# The volume penalty of backmixing at fixed destruction efficiency

Dear colleague,

A gas that is destroyed by a first-order reaction needs more volume in stirred zones than in plug flow to reach the same destruction efficiency. For your swirl burner, modelled as one stirred zone that destroys 90 % of its CF₄, the factor is 3.91. I derive it from three premises, which hold in all the problems below and set the range of validity of the results.

1. The flow is steady and the gas is ideal. Temperature and pressure are uniform over the reacting volume $V$, and the total molar flow is constant through it. The volumetric flow $Q$, taken at the temperature and pressure of the reaction, is therefore the same at inlet and outlet.
2. The species to be destroyed is dilute and has the molar concentration $c$. It disappears irreversibly at the rate $kc$ per unit volume. The rate constant $k$ includes the concentration of any reaction partner, and it is the same at every point and in all the arrangements that I compare.
3. All the gas enters through one inlet and leaves through one outlet. Nothing returns upstream through an inlet, an outlet or a connection between zones, and nothing reacts outside $V$.

I define the penetration $p$ as the molar flow of the species at the outlet divided by its molar flow at the inlet, with $0<p<1$. The destruction efficiency is $\eta=1-p$. Since $Q$ is constant, $p=c_{\mathrm{out}}/c_0$, where $c_0$ is the inlet concentration after all feed streams have been combined and brought to the reaction conditions. With this definition dilution does not count as destruction. I also use

$$\tau=\frac{V}{Q},\qquad D=k\tau,\qquad \Lambda=\ln\frac1p .$$

Here $\tau$ is the space time and $D$ the Damköhler number. Because $V=(Q/k)D$, you can read $D$ as the volume in units of $Q/k$. The number $\Lambda$ measures the task: each further factor of ten in $1/p$ adds $\ln 10$ to it.

## Problem 1. The reference volume

*The gas moves through a duct of cross-section $A$ with uniform velocity and without mixing or diffusion along the duct. Find the volume that this plug flow needs for a penetration $p$.*

**Solution.** Take a slice between the positions $z$ and $z+dz$. The species enters it at the rate $Qc(z)$, leaves it at the rate $Qc(z+dz)$ and is destroyed in it at the rate $kcA\,dz$. In the steady state these rates balance, so

$$Q\frac{dc}{dz}=-kAc,\qquad c(z)=c_0\,e^{-kAz/Q}.$$

At the outlet $Az=V$, which gives $p=e^{-D}$. Solving for the volume, I obtain

$$V_{\mathrm{pf}}=\frac{Q}{k}\,\Lambda . \tag{1}$$

Every molecule that reaches the outlet has spent the same time $\tau_{\mathrm{pf}}=\Lambda/k$ in the duct. Each further factor of ten in $1/p$ costs the same additional volume, $(Q/k)\ln 10$.

## Problem 2. One stirred zone

*A stirred zone is a volume whose composition is uniform and equal to that of the gas leaving it. Find the volume it needs for a penetration $p$, and account for its ratio to $V_{\mathrm{pf}}$ in terms of concentrations.*

**Solution.** Let $c_1$ be the concentration in the zone. The inflow of the species equals its outflow plus its destruction:

$$Qc_0=Qc_1+kVc_1 .$$

Division by $Qc_1$ gives $1/p=1+D$, and so

$$p=\frac{1}{1+D},\qquad V_1=\frac{Q}{k}\left(\frac1p-1\right). \tag{2}$$

To compare this with plug flow, I write the balance over the whole of an arbitrary reactor. If $\bar c$ is the volume average of the concentration, the total rate of destruction is $kV\bar c$, and therefore

$$kV\bar c=Qc_0(1-p).$$

At fixed $Q$, $c_0$ and $p$ the right side is the same for every reactor. The required volume is thus inversely proportional to $\bar c$.

In the stirred zone the feed is mixed at once with gas that has already reacted, and the whole volume works at the outlet concentration, $\bar c=pc_0$. In plug flow the concentration is $c_0e^{-\Lambda s}$ after a fraction $s$ of the volume, so

$$\bar c_{\mathrm{pf}}=c_0\int_0^1 e^{-\Lambda s}\,ds=c_0\,\frac{1-p}{\Lambda}.$$

The ratio of the two averages is $(1-p)/(p\Lambda)$, which equals $V_1/V_{\mathrm{pf}}$ from (1) and (2). Backmixing lowers the mean concentration and with it the mean rate, and the volume has to make up the difference.

## Problem 3. Stirred zones in series

*The gas passes through $N$ stirred zones in turn. Find the penetration, the division of the volume that reaches a given $p$ with the smallest total, and that total.*

**Solution.** Let zone $i$ have the volume $v_i$ and the Damköhler number $D_i=kv_i/Q$, so that the $D_i$ add up to $D$. Its feed is the outflow of zone $i-1$. By the balance of Problem 2, $c_i=c_{i-1}/(1+D_i)$, and multiplying these ratios along the chain gives

$$\frac1p=\prod_{i=1}^{N}(1+D_i).$$

The geometric mean of the $N$ numbers $1+D_i$ is therefore $p^{-1/N}$, and their arithmetic mean is $1+D/N$. The arithmetic mean of positive numbers equals their geometric mean when the numbers are all equal and exceeds it otherwise. Hence

$$D\ge N\left(p^{-1/N}-1\right),$$

and equal zones reach the minimum. From here on I take equal zones, $D_i=D/N$, for which

$$p=\left(1+\frac{k\tau}{N}\right)^{-N},\qquad V_N=\frac{Q}{k}\,N\left(p^{-1/N}-1\right). \tag{3}$$

In this formula $\tau$ belongs to the whole chain, and each zone has the space time $\tau/N$. For $N=1$ you recover (2). For $N\to\infty$ at fixed $D$, the quantity $N\ln(1+D/N)$ tends to $D$, so $p$ tends to $e^{-D}$. The chain thus leads from one stirred zone to plug flow as $N$ increases.

## Problem 4. The volume penalty

*Define the penalty as $B_N=V_N/V_{\mathrm{pf}}$ at equal $Q$, $k$ and $p$. Find it, show how it varies with $N$ and $p$, and obtain its limits for many zones and for small penetration.*

**Solution.** When I divide (3) by (1), the factor $Q/k$ cancels:

$$\boxed{\,B_N=\frac{N\left(p^{-1/N}-1\right)}{\ln(1/p)}\,} \tag{4}$$

You can therefore evaluate the penalty without knowing the rate constant or the flow. By Problem 3 it is also a lower bound on the penalty of $N$ unequal zones.

Now let $x=\Lambda/N$ be the share of the task that falls to one zone. Then $p^{-1/N}=e^x$, and (4) becomes a function of this single variable:

$$B_N=g(x),\qquad g(x)=\frac{e^x-1}{x}=\sum_{m=0}^{\infty}\frac{x^m}{(m+1)!}. \tag{5}$$

The series begins with $1+x/2+x^2/6$, and all its coefficients are positive. For $x>0$ the function $g$ therefore exceeds 1, rises strictly and grows without bound. It follows that every finite chain needs more volume than plug flow, that each added zone lowers the penalty, and that each increase in the required efficiency raises it. As $p\to1$, $x$ tends to zero and the penalty tends to 1.

For many zones at fixed $p$, the linear term of (5) gives

$$B_N>1+\frac{\Lambda}{2N},\qquad \lim_{N\to\infty}N\,(B_N-1)=\frac{\Lambda}{2}.$$

The excess over the plug-flow volume thus vanishes as $1/N$.

For small penetration at fixed $N$, I take the factor $p^{-1/N}$ out of the bracket in (4):

$$B_N=\frac{N\,p^{-1/N}}{\ln(1/p)}\left(1-p^{1/N}\right).$$

The last factor tends to 1 as $p\to0$. For one stirred zone in particular,

$$B_1=\frac{1-p}{p\,\ln(1/p)}\sim\frac{1}{p\,\ln(1/p)}\qquad(p\to0), \tag{6}$$

where the sign $\sim$ means that the ratio of the two sides tends to 1. The penalty of one zone grows as $1/p$ apart from the logarithm. With two zones the power is $p^{-1/2}$, and with three it is $p^{-1/3}$.

The penalty $B_N$ from (4) is plotted against $1/p$ on logarithmic axes for one, two, three, five and ten equal zones. All the curves start from the plug-flow value 1 and rise as the task grows, the more slowly the more zones there are. At the marked efficiency of your burner, 90 %, one zone has the penalty 3.91 and ten zones have 1.12; at the right edge, 99.9 %, the values are 145 and 1.44.

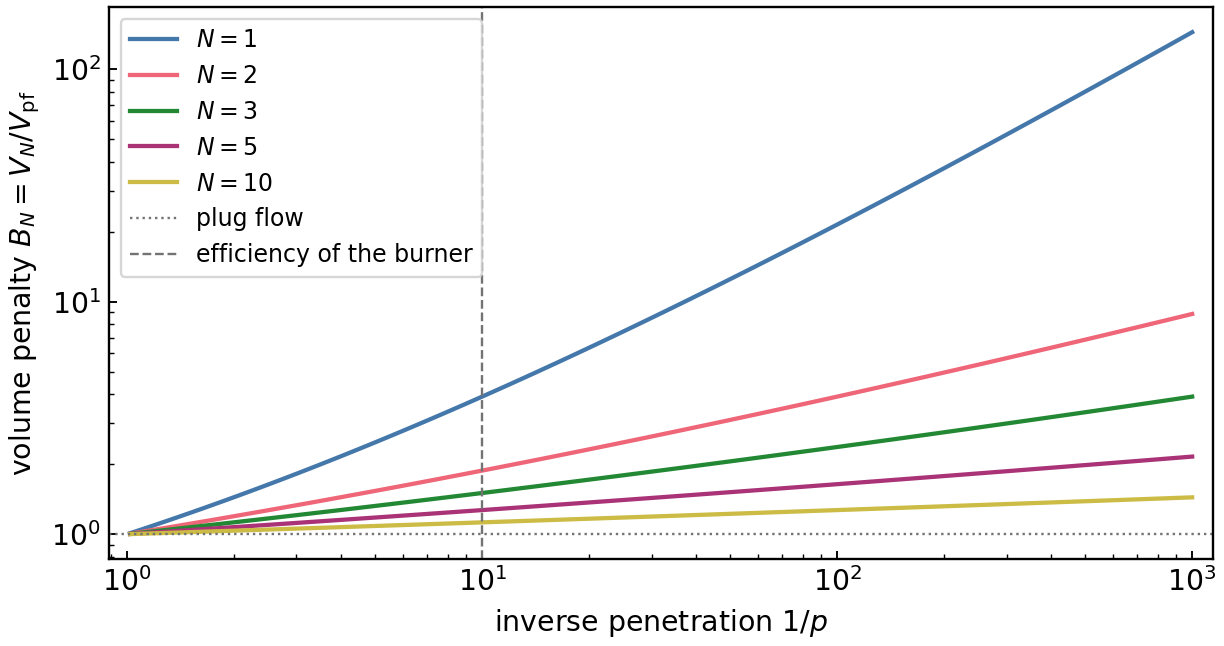

## Problem 5. The number of zones for a given allowance

*Tabulate the penalty for efficiencies of 90, 99 and 99.9 %. Then find the smallest number of equal zones that keeps it at or below an allowance $r>1$, and evaluate that number for $r$ = 1.25.*

**Solution.** Equation (4) gives these values of $B_N$.

| Zones $N$ | $\eta$ = 90 % | $\eta$ = 99 % | $\eta$ = 99.9 % |
|---|---|---|---|
| 1 | 3.91 | 21.5 | 145 |
| 2 | 1.88 | 3.91 | 8.87 |
| 3 | 1.50 | 2.37 | 3.91 |
| 5 | 1.27 | 1.64 | 2.16 |
| 10 | 1.12 | 1.27 | 1.44 |

The value 3.91 appears in each of the first three rows because the penalty depends on $\Lambda/N$ alone. Replacing $p$ by $p^N$ multiplies $\Lambda$ by $N$, so

$$B_N(p^N)=B_1(p). \tag{7}$$

Since $g$ rises continuously and strictly from 1 to infinity, the equation $g(x_r)=r$ has one positive root. The condition $B_N\le r$ is equivalent to $\Lambda/N\le x_r$, and the smallest admissible number of zones is

$$N_{\min}=\left\lceil\frac{\ln(1/p)}{x_r}\right\rceil ,$$

where the brackets mean rounding up to a whole number. For $r$ = 1.25 the root is $x_r$ = 0.431. Before rounding, you need 5.34 zones for each factor of ten in $1/p$. The three efficiencies of the table call for 6, 11 and 17 zones. At a fixed allowance the number of zones grows as the logarithm of $1/p$.

## Problem 6. The same result from residence times

*Find the distribution of residence times in the chain, with its mean and variance. Recover the penetration (3) from it, and show that no distribution with the same mean gives a smaller penetration than plug flow.*

**Solution.** Let $E(t)\,dt$ be the fraction of a short pulse of inert tracer that leaves between $t$ and $t+dt$ after its injection at the inlet. I take the tracer to move with the gas in the same way as the reacting species.

Write $\theta=\tau/N$ for the space time of one zone. After a pulse, the tracer in that zone obeys $dc/dt=-c/\theta$, so its normalised outflow is $E_1(t)=e^{-t/\theta}/\theta$. Complete mixing makes the stays in successive zones independent, and the distribution of their sum is a convolution. For $n$ zones I claim that

$$E_n(t)=\frac{t^{n-1}\,e^{-t/\theta}}{(n-1)!\;\theta^{\,n}}. \tag{8}$$

This is true for $n=1$. If it is true for $n$, adding one zone gives

$$\int_0^t E_n(u)\,E_1(t-u)\,du=\frac{e^{-t/\theta}}{(n-1)!\;\theta^{\,n+1}}\int_0^t u^{n-1}\,du=\frac{t^{n}\,e^{-t/\theta}}{n!\;\theta^{\,n+1}},$$

which completes the induction.

All the averages I need follow from $\int_0^\infty t^m e^{-at}\,dt=m!/a^{m+1}$, valid for $a>0$ and whole numbers $m\ge0$. For the full chain the mean of $t$ is $N\theta=\tau$ and the mean of $t^2$ is $N(N+1)\theta^2$. The variance is therefore

$$\sigma^2=N\theta^2=\frac{\tau^2}{N}. \tag{9}$$

Because the reaction is of first order and $k$ is uniform, a molecule survives a stay of length $t$ with the probability $e^{-kt}$, whatever its path. Averaging over the stays gives

$$p=\int_0^\infty E_N(t)\,e^{-kt}\,dt=\frac{1}{\theta^N\,(k+1/\theta)^N}=\left(1+\frac{k\tau}{N}\right)^{-N},$$

in agreement with (3).

For the last part I use the convexity of the exponential, which lies above its tangent at $t=\tau$:

$$e^{-kt}\ge e^{-k\tau}\left[1-k(t-\tau)\right].$$

Average both sides over any distribution with the mean $\tau$. The term in $t-\tau$ drops out and leaves $p\ge e^{-k\tau}$. The inequality is strict if the residence times have any spread, since the curve touches its tangent at a single point. Stays shorter than the mean add more to the penetration than the longer stays take away. Plug flow thus reaches a given $p$ with the smallest mean residence time, which makes it the reference for the penalty.

## Problem 7. The origin of the power law

*For one stirred zone, find the residence times of the molecules that escape destruction. What share of them leaves before the plug-flow time $\tau_{\mathrm{pf}}$? Then relate the exponent in $p^{-1/N}$ to the short stays in a chain.*

**Solution.** The distribution of the survivors is $E_1(t)$ weighted with $e^{-kt}$ and divided by $p$. For one zone $\theta=\tau$, and (2) gives $k+1/\tau=1/(p\tau)$. Hence

$$\frac{E_1(t)\,e^{-kt}}{p}=\frac{1}{p\tau}\,e^{-t/(p\tau)}.$$

The survivors have an exponential distribution with the mean $p\tau$, shorter by the factor $p$ than the mean stay of the gas as a whole.

At equal penetration $\tau_{\mathrm{pf}}/\tau=1/B_1$. Integrating the two exponential distributions from zero to $\tau_{\mathrm{pf}}$ gives the shares of the gas and of the survivors that leave before this time:

$$f_{\mathrm{gas}}=1-e^{-1/B_1},\qquad f_{\mathrm{surv}}=1-e^{-1/(pB_1)}=1-p^{1/(1-p)}. \tag{10}$$

The last form follows from (6). As $p\to0$, $f_{\mathrm{gas}}$ tends to zero while $f_{\mathrm{surv}}$ tends to 1. In this limit the emission is carried by a vanishing share of the gas, namely the share that leaves early.

For the chain, substitute $u=kt$ in the integral for $p$ of Problem 6:

$$p=\left(\frac{N}{D}\right)^{N}\int_0^\infty\frac{u^{N-1}e^{-u}}{(N-1)!}\;e^{-Nu/D}\,du .$$

As $D\to\infty$ the last factor rises to 1, and by monotone convergence the integral tends to 1. Thus $p\sim(N/D)^N$, or $D\sim Np^{-1/N}$. The exponent comes from the factor $t^{N-1}$ in (8), which governs the short stays. One zone has $E_1(0)=1/\tau$, so fresh feed appears at the outlet at once, and a tenfold volume lowers this initial outflow tenfold. That is the source of the factor $1/p$ in (6).

## Problem 8. What your measurements determine

*You measure $p$ on a chain of known $V$ and $Q$. What rate constant do you infer if you evaluate the reading as plug flow? Show also that a second reading at half the flow, with $k$ unchanged, determines $N$.*

**Solution.** The plug-flow formula (1) gives the apparent rate constant $k_{\mathrm{app}}=Q\Lambda/V$. The volume of the chain is $V=B_NQ\Lambda/k$, so

$$k_{\mathrm{app}}=\frac{k}{B_N}. \tag{11}$$

You would underestimate $k$ by the penalty factor. A single reading cannot separate mixing from kinetics, because for every $N$ there is a $k$ that reproduces it.

Halving the flow doubles $D$. The first reading fixes $D/N=e^x-1$, so the second penetration $p'$ is

$$p'=\left(2e^x-1\right)^{-N}=\left(2p^{-1/N}-1\right)^{-N}, \tag{12}$$

in which $k$ no longer appears. To see that different $N$ give different $p'$, write

$$\ln\frac{1}{p'}=\Lambda\,\frac{h(x)}{x},\qquad h(x)=\ln\left(2e^x-1\right).$$

Here $h(0)=0$, and the slope $h'(x)=1+1/(2e^x-1)$ falls strictly from the value 2 at $x=0$. The quotient $h(x)/x$ is the average of this slope between 0 and $x$, so it too falls strictly with $x$. Since $x=\Lambda/N$, the second penetration decreases strictly with $N$, from $p/(2-p)$ for one zone towards $p^2$ for plug flow. The pair of readings therefore determines $N$, and (3) then gives $k$.

A tracer pulse gives you a second determination through (9), $N=\tau^2/\sigma^2$. The two values have to agree if the chain describes your reactor.

## Problem 9. The swirl burner

*Model the swirl burner as one stirred zone that destroys 90 % of the CF₄ fed to it. Take the fuel as burnt before the gas enters this zone, and let the three premises hold in it. Assume a total molar flow $\dot n$ = 0.1 mol/s, a temperature $T$ = 1800 K, a pressure $P$ = 100 kPa and a rate constant $k$ = 50 s⁻¹. These four values are assumed parameters, and the times and volumes that follow belong to the model; they are not data on CF₄ or on a real burner.*

*(a) Find the volume and compare it with two zones, three zones and plug flow. (b) Find which part of the gas carries the emitted CF₄. (c) Predict the readings of Problem 8. (d) Compare three ways of reaching 99 %. (e) State the penalty and the share of the burner volume that is due to backmixing.*

**Solution.** (a) The ideal gas law, with the molar gas constant $R$, gives $Q=\dot nRT/P$ = 0.0150 m³/s. The unit of volume is then $Q/k$ = 299 cm³. The penetration is $p$ = 0.10, so $\Lambda$ = 2.303, and by (2) the stirred zone needs $D$ = 9.

Equations (1), (3) and (4) give the table. Its last column answers the reverse question: it is the penetration that each arrangement reaches when it is given the whole volume $V_1$ of the burner.

| Arrangement | $D$ | $\tau$ (ms) | $V$ (cm³) | Penalty | $p$ in the volume $V_1$ |
|---|---|---|---|---|---|
| One zone | 9 | 180 | 2690 | 3.91 | 0.100 |
| Two zones | 4.32 | 86.5 | 1290 | 1.88 | 0.0331 |
| Three zones | 3.46 | 69.3 | 1040 | 1.50 | 0.0156 |
| Plug flow | 2.30 | 46.1 | 689 | 1 | 1.23 × 10⁻⁴ |

Going from one zone to two at the same efficiency removes 69.8 % of the excess volume $V_1-V_{\mathrm{pf}}$. If you keep the volume instead and divide it into two equal zones, the efficiency rises to 96.7 %.

(b) The gas stays in the burner for 180 ms on average, but the CF₄ that escapes has stayed for an average of $p\tau$ = 18 ms. By (10), 22.6 % of the gas leaves before the plug-flow time of 46.1 ms. This part of the gas carries 92.3 % of the emitted CF₄.

(c) Evaluated as plug flow, your reading would give $k_{\mathrm{app}}$ = 12.8 s⁻¹ by (11), in place of the assumed 50 s⁻¹. At half the flow, (12) predicts an efficiency of 94.7 % for one zone. Starting from the same first reading, two zones would give 96.5 % and plug flow 99 %. By (9), the tracer response of the single zone has a standard deviation equal to its mean, 180 ms.

(d) The new target is the penetration $p^2$, for which plug flow needs $D=2\Lambda$.

If you enlarge the single zone, (2) requires $D=p^{-2}-1$ = 99. The volume becomes 11 times $V_1$, and the penalty rises to 21.5.

If you add a second stirred zone of the same size, the two penetrations multiply to $p^2$. The volume doubles, and by (7) the penalty stays at 3.91.

If you add a plug-flow section with the same $k$ and $Q$, that section has to supply the penetration $p$, which takes the volume $V_{\mathrm{pf}}$. The total is $D=1/p-1+\Lambda$ = 11.3, or 1.26 times $V_1$, and its ratio to the plug-flow volume for the new target is 2.45. This is the smallest of the three volumes.

(e) The mean CF₄ concentration in the burner is 0.100 of the inlet value, against 0.391 in a plug flow of the same efficiency. By Problem 2 the volumes stand in the inverse ratio, which is the penalty (6):

$$B_1=\frac{1/p-1}{\ln(1/p)}=\frac{9}{\ln 10}.$$

The four assumed parameters have cancelled from this ratio: doubling $k$, for instance, halves both volumes and leaves it unchanged. At 90 % CF₄ destruction, your swirl burner modelled as one stirred zone needs **3.91 times the plug-flow volume**, and the share of its volume that is due to backmixing is $1-1/B_1$ = 74.4 %.